\section{Nitrogen fugacity over AlN in partly decomposed ammonia}

\subsection{The question}

AlN grows at 1500 K from a gas that entered as pure ammonia at a total pressure of 10 kPa. When the gas reaches the solid, a fraction $a=$ 0.2 of the ammonia has decomposed. One condition at a time is now changed:
\begin{itemize}
\item[(A)] the decomposed fraction rises to 0.3;
\item[(B)] the total pressure rises to 40 kPa;
\item[(C)] the temperature rises to 1550 K;
\item[(D)] the feed contains 1 mol of hydrogen per mole of ammonia;
\item[(E)] the feed contains 1 mol of nitrogen, as a carrier gas, per mole of ammonia.
\end{itemize}
In each case the other conditions, including $a$ where it is not the one changed, keep their values. In which direction, and by what factor, does the effective nitrogen fugacity at the solid change? At fixed temperature, how does the equilibrium aluminium pressure over AlN respond?

\subsection{Premises and result}

The gases present form an ideal mixture. The solid exchanges nitrogen with NH$_3$ and H$_2$ at equilibrium, while the formation and dissociation of N$_2$ at the solid are frozen. The fraction $a$ is therefore an independent condition, fixed by what happened upstream. The amounts consumed by growth are left out of the mole balance.

The decomposition reaction is written for one mole of ammonia,
\begin{equation}
\mathrm{NH_3 \rightleftharpoons \frac{1}{2}N_2+\frac{3}{2}H_2},
\end{equation}
and its equilibrium constant, which has the dimension of a pressure, is
\begin{equation}
K(T)=\left(\frac{p_{\mathrm{N_2}}^{1/2}\,p_{\mathrm{H_2}}^{3/2}}{p_{\mathrm{NH_3}}}\right)_{\mathrm{eq}}
=p^\circ\exp\left(-\frac{\Delta G^\circ}{RT}\right).
\end{equation}
Here $p^\circ$ is the standard pressure and $\Delta G^\circ$ the standard Gibbs energy of the reaction as written.

The effective fugacity $f$ is the N$_2$ fugacity that would be in equilibrium with the NH$_3$ and H$_2$ actually present. It expresses a chemical potential, $\mu=\mu^\circ_{\mathrm{N_2}}(T)+RT\ln(f/p^\circ)$, and is not the partial pressure of the N$_2$ in the gas. Putting $f$ in place of $p_{\mathrm{N_2}}$ in the equilibrium condition gives
\begin{equation}
f=K^2\,\frac{p_{\mathrm{NH_3}}^2}{p_{\mathrm{H_2}}^3}.
\label{eq:ratio}
\end{equation}

One mole of ammonia leaves $1-a$ mol of NH$_3$ and produces $a/2$ mol of N$_2$ and $3a/2$ mol of H$_2$. The total is $1+a$ mol, so that
\begin{equation}
p_{\mathrm{NH_3}}=\frac{1-a}{1+a}P,\qquad
p_{\mathrm{H_2}}=\frac{3a}{2(1+a)}P,\qquad
p_{\mathrm{N_2}}=\frac{a}{2(1+a)}P .
\end{equation}
Insertion in Eq.~(\ref{eq:ratio}) yields
\begin{equation}
f=\frac{8K^2(1-a)^2(1+a)}{27\,a^3P},\qquad 0<a<1.
\label{eq:main}
\end{equation}

For the starting state the equilibrium constant is assumed to be $K=$ 1 GPa at 1500 K. The partial pressures are 6.67 kPa of NH$_3$, 2.50 kPa of H$_2$ and 0.833 kPa of N$_2$. Equation~(\ref{eq:main}) then gives $f=$ 2.84 × 10¹⁵ Pa. This absolute value belongs to the model, since it rests on the assumed $K$. In a ratio of two fugacities at the same temperature $K$ cancels, so the answers to (A), (B), (D) and (E) do not depend on it.

The effective fugacity and the actual N$_2$ pressure coincide when the gas has reached its own equilibrium. Their ratio is
\begin{equation}
\frac{f}{p_{\mathrm{N_2}}}=\left[\frac{4K(1-a^2)}{3\sqrt3\,a^2P}\right]^2,
\label{eq:excess}
\end{equation}
which equals one at
\begin{equation}
a_{\mathrm{eq}}=\left(1+\frac{3\sqrt3\,P}{4K}\right)^{-1/2}.
\end{equation}
The ratio falls as $a$ grows, so $f>p_{\mathrm{N_2}}$ for every $a<a_{\mathrm{eq}}$. In the model $1-a_{\mathrm{eq}}=$ 6.50 × 10⁻⁶, and the starting state lies on the side where $f$ exceeds the nitrogen pressure.

\subsection{From nitrogen fugacity to aluminium pressure}

For AlN taken as a pure solid of unit activity, the equilibrium $\mathrm{Al(g)}+\frac{1}{2}\mathrm{N_2}\rightleftharpoons\mathrm{AlN(s)}$ requires
\begin{equation}
p_{\mathrm{Al}}\,f^{1/2}=C(T),
\label{eq:al}
\end{equation}
where $C$ depends on temperature alone. A fall of $f$ by a factor of 4 at fixed temperature thus doubles the aluminium pressure at which AlN neither grows nor decomposes. The same answer follows directly from $\mathrm{Al(g)+NH_3\rightleftharpoons AlN(s)}+\frac{3}{2}\mathrm{H_2}$, because Eqs.~(\ref{eq:ratio}) and (\ref{eq:al}) give $p_{\mathrm{Al}}=(C/K)\,p_{\mathrm{H_2}}^{3/2}/p_{\mathrm{NH_3}}$.

\subsection{Prediction by reasoning}

\paragraph{(A) More decomposition.} Ammonia is lost and hydrogen is gained. In Eq.~(\ref{eq:ratio}) ammonia stands squared in the numerator and hydrogen cubed in the denominator, so both changes lower $f$. The size follows from the logarithmic slope of Eq.~(\ref{eq:main}) at fixed $T$ and $P$:
\begin{equation}
\frac{\partial\ln f}{\partial\ln a}
=-3-\frac{2a}{1-a}+\frac{a}{1+a}
=-\frac{3+a}{1-a^2}.
\label{eq:slope}
\end{equation}
At the starting state the slope is −3.33. If it stayed constant, $f$ would change by the factor 0.259. The magnitude of the slope grows with $a$, since its numerator increases and its denominator decreases. The true fall must therefore be larger than this estimate.

\paragraph{(B) Higher total pressure.} More ammonia per volume suggests a higher nitrogen fugacity, but hydrogen is compressed by the same factor. Two powers of pressure in the numerator stand against three in the denominator, and $f\propto 1/P$ at fixed $a$. The fugacity falls by the factor by which the pressure rises. The actual N$_2$ pressure rises by that factor, so the ratio in Eq.~(\ref{eq:excess}) falls as $1/P^2$.

\paragraph{(C) Higher temperature.} At fixed $a$ and $P$ the partial pressures stay as they are, and temperature acts through $K$. The model assumes a reaction enthalpy $\Delta H^\circ=$ 55 kJ/mol, per mole of ammonia decomposed and independent of temperature. Its positive sign means that $K$ rises on heating. The van 't Hoff equation and $f\propto K^2$ give
\begin{equation}
\left(\frac{\partial\ln f}{\partial T}\right)_{a,P}=\frac{2\Delta H^\circ}{RT^2}.
\end{equation}
With this slope held at its starting value, $f$ would change by the factor 1.34. The slope decreases with temperature, so the true rise is smaller than this estimate.

\paragraph{(D) Hydrogen in the feed.} Hydrogen is added and ammonia is diluted. Both lower $f$, as in (A). The hydrogen mole fraction goes from 0.250 to 0.591 and enters with its cube. The ammonia mole fraction goes from 0.667 to 0.364 and enters with its square. A strong fall is expected.

\paragraph{(E) Nitrogen as carrier gas.} The pressure of N$_2$ does not occur in Eq.~(\ref{eq:ratio}), because its exchange with the solid is frozen. Added nitrogen acts as an inert diluent. At fixed total pressure it lowers $p_{\mathrm{NH_3}}$ and $p_{\mathrm{H_2}}$ by one common factor. By the argument of (B), read in reverse, $f$ must rise.

\subsection{Calculation}

For (A), Eq.~(\ref{eq:main}) at the two values of $a$ gives
\begin{equation}
\frac{f_A}{f}=\left(\frac{1-a_A}{1-a}\right)^2\frac{1+a_A}{1+a}\left(\frac{a}{a_A}\right)^3 ,
\end{equation}
where $a_A$ is the raised fraction. The factor is 0.246, below the constant-slope estimate as predicted.

For (B), $f_B/f=P/P_B=$ 0.250. The ratio of $f$ to the actual nitrogen pressure changes by the factor 0.0625.

For (C), integration of the van 't Hoff equation from $T$ to $T_C$ gives
\begin{equation}
\frac{f_C}{f}=\exp\left[\frac{2\Delta H^\circ}{R}\left(\frac1T-\frac1{T_C}\right)\right].
\label{eq:temp}
\end{equation}
The factor is 1.33.

For (D) and (E), let the feed contain $y$ mol of H$_2$ and $z$ mol of N$_2$ per mole of NH$_3$. The total becomes $1+a+y+z$ mol, the hydrogen amounts to $3a/2+y$ mol, and Eq.~(\ref{eq:ratio}) gives
\begin{equation}
f=\frac{K^2(1-a)^2(1+a+y+z)}{(3a/2+y)^3P}.
\label{eq:feed}
\end{equation}
With $y=z=0$ this returns Eq.~(\ref{eq:main}). Its logarithmic derivatives at fixed $a$, $T$ and $P$ are
\begin{equation}
\frac{\partial\ln f}{\partial y}=\frac{1}{1+a+y+z}-\frac{3}{3a/2+y}<0,\qquad
\frac{\partial\ln f}{\partial z}=\frac{1}{1+a+y+z}>0 .
\end{equation}
The first is negative because $3a/2+y<3(1+a+y+z)$. The two additives thus act in opposite directions for any amounts. For the feeds of the question the factors are 0.0225 with hydrogen and 1.83 with nitrogen.

The results are collected below. The last column follows from Eq.~(\ref{eq:al}) as the inverse square root of the fugacity factor. It has no entry for (C), because there $C(T)$ changes as well.

\begin{center}
\begin{tabular}{llll}
\hline
Change & Sign for $f$ & Factor in $f$ & Factor in $p_{\mathrm{Al}}$ \\
\hline
(A) $a$ raised to 0.3 & falls & 0.246 & 2.02 \\
(B) $P$ raised to 40 kPa & falls & 0.250 & 2 \\
(C) $T$ raised to 1550 K & rises & 1.33 & --- \\
(D) H$_2$ in the feed & falls & 0.0225 & 6.66 \\
(E) N$_2$ in the feed & rises & 1.83 & 0.739 \\
\hline
\end{tabular}
\end{center}

\subsection{When heating also decomposes more ammonia}

Change (C) was made at fixed $a$. Suppose now that heating to 1550 K also raises the decomposed fraction. The two effects oppose each other, and they cancel at a fraction $a^*$ for which the gain from $K^2$ equals the loss from composition:
\begin{equation}
\int_a^{a^*}\frac{3+x}{x(1-x^2)}\,dx
=\frac{2\Delta H^\circ}{R}\left(\frac1T-\frac1{T_C}\right).
\end{equation}
The left side is the fall of $\ln f$ obtained from Eq.~(\ref{eq:slope}), and the right side is the rise obtained from Eq.~(\ref{eq:temp}).

The slope at the starting state gives the estimate $a^*\approx$ 0.218. Because the magnitude of the slope grows with $a$, the true value lies lower. Solving the equation gives $a^*=$ 0.218.

The sign of the response to heating is therefore decided by the decomposition that comes with it. If the fraction at the higher temperature stays below $a^*$, the nitrogen fugacity rises. If it exceeds $a^*$, the fugacity falls. For changes (A) and (C) together the factors multiply to 0.327: the loss of ammonia and the gain of hydrogen outweigh the larger equilibrium constant.

How much additional decomposition cancels the gain from heating? The figure shows $f$, divided by its value in the starting state, against the decomposed fraction at 1500 K and 1550 K, for a feed of pure ammonia at 10 kPa and the assumed $\Delta H^\circ=$ 55 kJ/mol. Heating raises the whole curve by one factor, but the curve for the higher temperature falls back to the starting value at $a^*=$ 0.218, only a little above the starting fraction of 0.2.

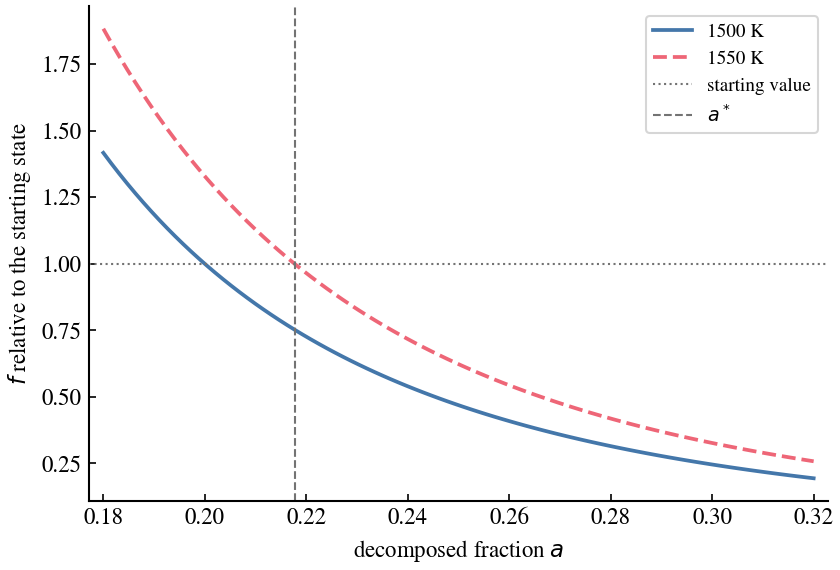

